## Why do the mass and the electron density drop out of the mobility set by screened interface charge?

I am modelling a Hall bar on a silicon MOS quantum-dot wafer. The interface holds random unit charges with sheet density $n_i=$ 10¹⁰ cm$^{-2}$, and I place them in the plane of the electron gas. With strong screening, my Born calculation gives a mobility that contains neither the effective mass nor the electron density. Where do they go, and what mobility should I get for this wafer?

---

### Answer

Strong screening turns each charge into a short-range scatterer whose strength is the inverse density of states. The mass in that strength cancels the other masses in the mobility, and the limiting value is

$$\mu_0=\frac{g^2e}{4\pi^2\hbar n_i},\qquad g=g_sg_v .$$

Here $g_s$ and $g_v$ are the spin and valley degeneracies. The six problems below build this up, find how the limit is approached, test the Born step and end with your wafer.

**Premises and conventions**

- The gas has zero thickness, temperature zero and sheet density $n$. Its $g$ equivalent bands are parabolic and isotropic with mass $m$.
- The elementary charge is $e>0$, so an electron carries $-e$. An impurity carries $Ze$ with $Z=\pm1$.
- Impurity positions are independent and uniformly distributed in the plane. Scattering is elastic and conserves spin and valley.
- Fourier transforms are $U(q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}U(\mathbf r)$. SI units are used.
- Filling a disc in $k$ space gives $n=gk_F^2/(4\pi)$, hence $k_F=\sqrt{4\pi n/g}$. The total density of states is $D=gm/(2\pi\hbar^2)$.

---

### Problem 1: What does an electron feel near one charge?

The gas lies between two half-spaces with permittivities $\varepsilon_1$ and $\varepsilon_2$. Its density responds linearly and locally to the total potential energy, $\delta n=-DU$. Find $U(q)$ for one impurity, and its strong-screening limit.

**Solution.** Start with a sheet charge $\rho_q$ in the plane $z=0$. Laplace's equation on both sides gives the potential $\varphi_q(z)=A\,e^{-q|z|}$. The jump of the normal displacement field must equal the sheet charge:

$$(\varepsilon_1+\varepsilon_2)\,qA=\rho_q .$$

With the mean permittivity $\varepsilon=(\varepsilon_1+\varepsilon_2)/2$, the potential in the plane is therefore $\rho_q/(2\varepsilon q)$.

The total sheet charge is the impurity charge $Ze$ plus the induced charge $-e\,\delta n_q=eDU$. Multiplying the potential by the electron charge $-e$ gives

$$U(q)=-\frac{Ze^2}{2\varepsilon q}-\frac{e^2D}{2\varepsilon q}\,U(q).$$

Solving for $U$,

$$U(q)=-\frac{Ze^2}{2\varepsilon\,(q+q_{TF})},\qquad q_{TF}=\frac{e^2D}{2\varepsilon}=\frac{gme^2}{4\pi\varepsilon\hbar^2}.$$

Elastic scattering on the Fermi circle through an angle $\theta$ transfers $q=2k_F\sin(\theta/2)$, which is at most $2k_F$. If $q_{TF}\gg2k_F$, then $q$ drops out of the denominator for every angle:

$$U(q)\to-\frac{Ze^2}{2\varepsilon q_{TF}}=-\frac ZD=-Z\,\frac{2\pi\hbar^2}{gm}.$$

The permittivity and the charge $e^2$ have cancelled. What remains is the area integral of $U(\mathbf r)$ for which the response $\delta n=-DU$ supplies $Z$ electrons.

---

### Problem 2: How fast do these charges relax the current?

Find the transport relaxation rate in the Born approximation, first for a general $U(q)$ and then for the limit of Problem 1.

**Solution.** Take plane waves normalised on an area $A_s$ with $N_i=n_iA_s$ impurities. The matrix element for momentum transfer $\mathbf q\neq0$ is

$$M_{\mathbf q}=\frac1{A_s}\sum_j U_j(q)\,e^{-i\mathbf q\cdot\mathbf R_j}.$$

In $|M_{\mathbf q}|^2$, the cross terms between different impurities average to zero because their positions are independent and uniform. The diagonal terms leave $n_i|U(q)|^2/A_s$, and since $Z^2=1$ the sign of each charge is irrelevant.

A weak electric field shifts the Fermi disc. The change in occupation is proportional to $\cos\phi$, where $\phi$ is the angle between $\mathbf k$ and the shift. Scattering through $\theta$ replaces $\cos\phi$ by $\cos(\phi+\theta)$. Since $|U|^2$ is even in $\theta$, the part with $\sin\phi\sin\theta$ integrates to zero. The disturbance thus decays at a rate weighted by $1-\cos\theta$:

$$\frac1\tau=\frac{2\pi}{\hbar}\,n_i\int\frac{d^2k'}{(2\pi)^2}\,|U(q)|^2(1-\cos\theta)\,\delta(E_k-E_{k'}).$$

Spin and valley are conserved, so the final states belong to one band. The radial integral supplies the density of states of that band, $D/g=m/(2\pi\hbar^2)$:

$$\frac1\tau=\frac{2\pi}{\hbar}\,n_i\,\frac{m}{2\pi\hbar^2}\int_0^{2\pi}\frac{d\theta}{2\pi}\,|U(q)|^2(1-\cos\theta).$$

In the strong-screening limit $|U|^2=1/D^2$ leaves the integral, and the angular average of $1-\cos\theta$ is 1. Hence

$$\frac1{\tau_0}=\frac{2\pi n_i}{\hbar gD}=\frac{4\pi^2\hbar n_i}{g^2m}.$$

---

### Problem 3: Where do the mass and the density go?

Obtain the mobility, and count the powers of $m$ and $n$.

**Solution.** In a field $\mathcal E$, the steady shift of the disc satisfies $\hbar\,\delta k=-e\mathcal E\tau$. The drift velocity is $\hbar\,\delta k/m$, so the mobility, defined as a positive ratio of speed to field, is $\mu=e\tau/m$. With $\tau_0$ from Problem 2,

$$\boxed{\;\mu_0=\frac{e\tau_0}{m}=\frac{g^2e}{4\pi^2\hbar n_i}\;}$$

The mass enters in three places:

1. The squared potential contributes $1/m^2$ to the rate.
2. The density of final states contributes $m$ to the rate. Together these make $\tau_0\propto m$.
3. The inertia in $\mu=e\tau/m$ contributes $1/m$, which removes the remaining power.

The electron density could enter through $k_F$. In this limit, however, $U$ does not depend on $q$, and the density of states of a parabolic band in two dimensions does not depend on energy.

The two powers of $g$ also have a clear origin. More bands screen better, so $|U|^2\propto1/g^2$, while the number of final states open to one electron does not grow with $g$.

The mean free path $\ell=\hbar k_F\tau_0/m$ does depend on density:

$$k_F\ell=\frac{\hbar k_F^2\tau_0}{m}=\frac{g\,n}{\pi\,n_i}.$$

The semiclassical condition $k_F\ell\gg1$ therefore requires $n\gg\pi n_i/g$.

---

### Problem 4: From which side is the limit approached?

Keep $q$ in the denominator of $U(q)$. Find the Born mobility as a function of $s=2k_F/q_{TF}$, and its first correction for small $s$.

**Solution.** The screened potential is now $|U|=(1/D)/[1+s\sin(\theta/2)]$. Put this into the rate of Problem 2 and substitute $\theta=2x$. Because $1-\cos\theta=2\sin^2x$, and both halves of the circle contribute equally,

$$\mu=\frac{\mu_0}{J(s)},\qquad J(s)=\frac4\pi\int_0^{\pi/2}\frac{\sin^2x}{(1+s\sin x)^2}\,dx .$$

At $s=0$ the integral gives $J=1$. For $s>0$ the integrand is smaller at every interior point, so $J<1$ and $\mu>\mu_0$. Within the Born model, $\mu_0$ is thus a lower bound that is approached from above as screening becomes stronger.

For small $s$, expand $(1+s\sin x)^{-2}=1-2s\sin x+O(s^2)$ and use $\int_0^{\pi/2}\sin^3x\,dx=2/3$:

$$J=1-\frac{16}{3\pi}s+O(s^2),\qquad \mu=\mu_0\left[1+\frac{16}{3\pi}\,\frac{2k_F}{q_{TF}}+O(s^2)\right].$$

The mass and density return through

$$s=\frac{16\pi^{3/2}\varepsilon\hbar^2\sqrt n}{g^{3/2}me^2}.$$

A larger density raises $s$ and hence the mobility. A larger mass lowers both.

How far does the first correction follow the full Born mobility as screening weakens? The plot shows $\mu/\mu_0$ from the integral $J(s)$ and from the expansion to first order in $s$; the ratio depends on no other parameter. The two leave the limit together, then the full result rises above the straight line, reaching 3.31 against 2.70 at $s=1$.

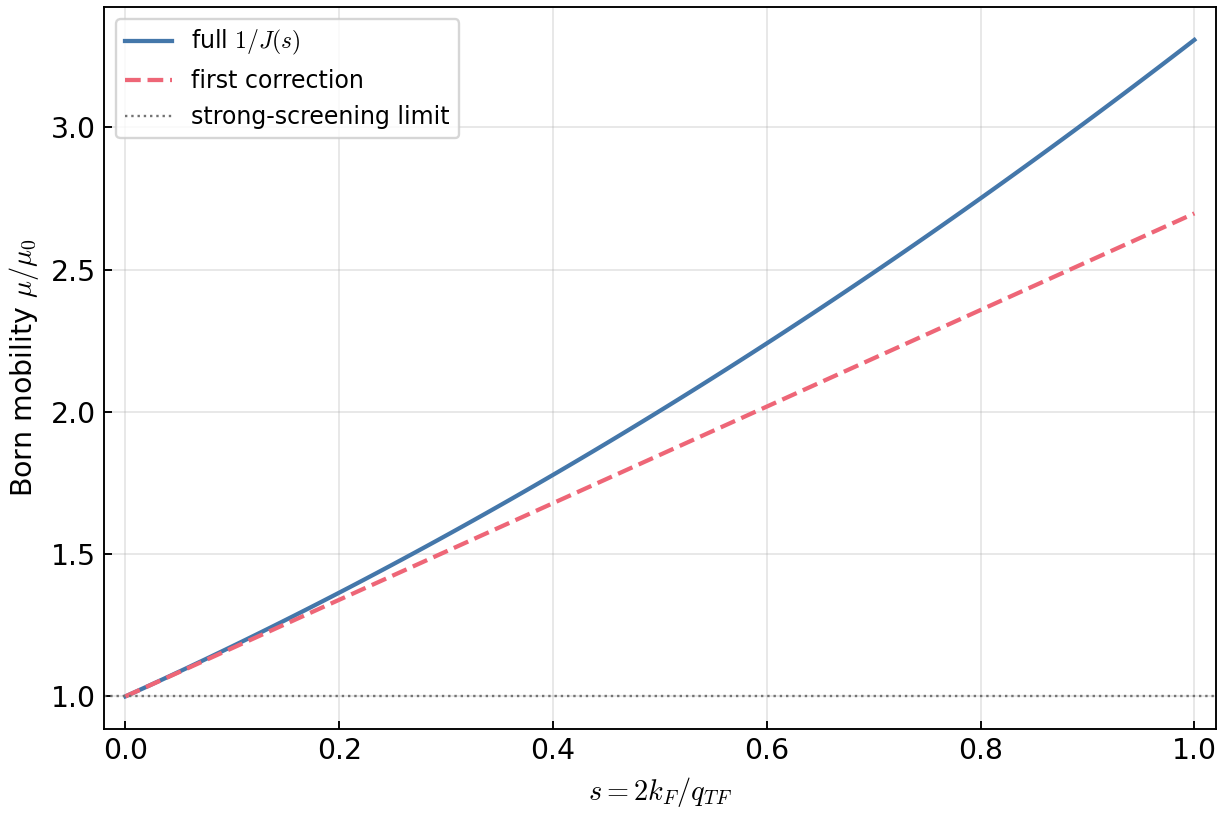

---

### Problem 5: Does strong screening justify the Born step?

Return to the strong-screening limit. Replace the Born amplitude by a phase shift $\delta$ in the isotropic partial wave, with all other phase shifts set to zero. Require that the gas neutralises the impurity, and compare the mobility with $\mu_0$.

**Solution.** The isotropic part of a plane wave is $J_0(kr)$, where $J_0$ is the Bessel function. Far away, its outgoing half has magnitude $1/\sqrt{2\pi kr}$. The scatterer multiplies this half by $e^{2i\delta}$, so the added wave has the squared amplitude

$$|f|^2=\frac{|e^{2i\delta}-1|^2}{2\pi k}=\frac{2\sin^2\delta}{\pi k}.$$

Integrating $|f|^2(1-\cos\theta)$ over all angles gives a transport cross-section, which is a length in two dimensions, of $4\sin^2\delta/k$. Multiplying by $n_i$ and the speed $\hbar k/m$,

$$\frac1\tau=\frac{4\hbar n_i}{m}\sin^2\delta .$$

Problem 1 fixes the displaced charge. The induced density is $\delta n_q=-DU=Zq_{TF}/(q+q_{TF})$, which tends to $Z$ as $q\to0$, so the gas compensates the impurity completely. At zero temperature the Friedel sum rule equates the displaced electron number to $g\delta/\pi$, where $\delta$ is taken at the Fermi energy. Therefore

$$\delta=\frac{\pi Z}{g},\qquad \mu_{\rm ps}=\frac{e}{4\hbar n_i\sin^2(\pi/g)} .$$

Replacing $\sin\delta$ by $\delta$ recovers $\mu_0$. The Born result is thus the small-phase form of this formula, and

$$\frac{\mu_{\rm ps}}{\mu_0}=\frac{(\pi/g)^2}{\sin^2(\pi/g)} .$$

The small parameter of the Born step is $\pi/g$. At fixed $g$, stronger screening does not reduce it. For $g=4$ the ratio is $\pi^2/8=$ 1.23. The prefactor changes, but the independence of mass and electron density survives.

---

### Problem 6: What does this give for the wafer?

Evaluate the limiting mobility for $n_i=$ 10¹⁰ cm$^{-2}$. Then check the strong-screening condition at three electron densities.

**Solution.** Take $g_s=$ 2 and an assumed valley degeneracy $g_v=$ 2, so $g=$ 4. The boxed formula gives

**$\mu_0=$ 6.16 × 10⁴ cm²/(V s).**

No mass, permittivity or electron density was needed. The phase-shift formula of Problem 5 gives 7.60 × 10⁴ cm²/(V s) for the same charges.

The screening check does need those parameters. I use an assumed mass of 0.2 electron masses and an assumed relative oxide permittivity of 4. For silicon I use the compiled static dielectric constant 11.7 (300 K; Ioffe Institute), kept unchanged in this zero-temperature model. Both media are treated as half-spaces, so the gate does not contribute to screening. The results are

- relaxation time in the limit: $\tau_0=$ 7.00 ps;
- screening wavevector: $q_{TF}=$ 1.93 nm$^{-1}$.

The integral $J(s)$ of Problem 4 then gives the Born mobility with finite screening. The last column uses this mobility in $k_F\ell=\hbar k_F^2\mu/e$.

| $n$ (cm$^{-2}$) | $s=2k_F/q_{TF}$ | $\mu/\mu_0$ | $\mu$ (cm²/(V s)) | $k_F\ell$ |
|---|---|---|---|---|
| 10¹¹ | 0.0582 | 1.10 | 6.78 × 10⁴ | 14.0 |
| 3 × 10¹¹ | 0.101 | 1.18 | 7.25 × 10⁴ | 45.0 |
| 10¹² | 0.184 | 1.33 | 8.21 × 10⁴ | 170 |

At the lowest density in the table, finite screening raises the Born mobility by 10.1 percent above $\mu_0$. At the highest density the increase is 33.4 percent. The density has therefore not vanished from your model at finite $q_{TF}$: it survives in the ratio $2k_F/q_{TF}$ and drops out as that ratio goes to zero.

For your wafer model, the strong-screening Born mobility is $\mu_0=4e/(\pi^2\hbar n_i)$, and halving the interface charge doubles it.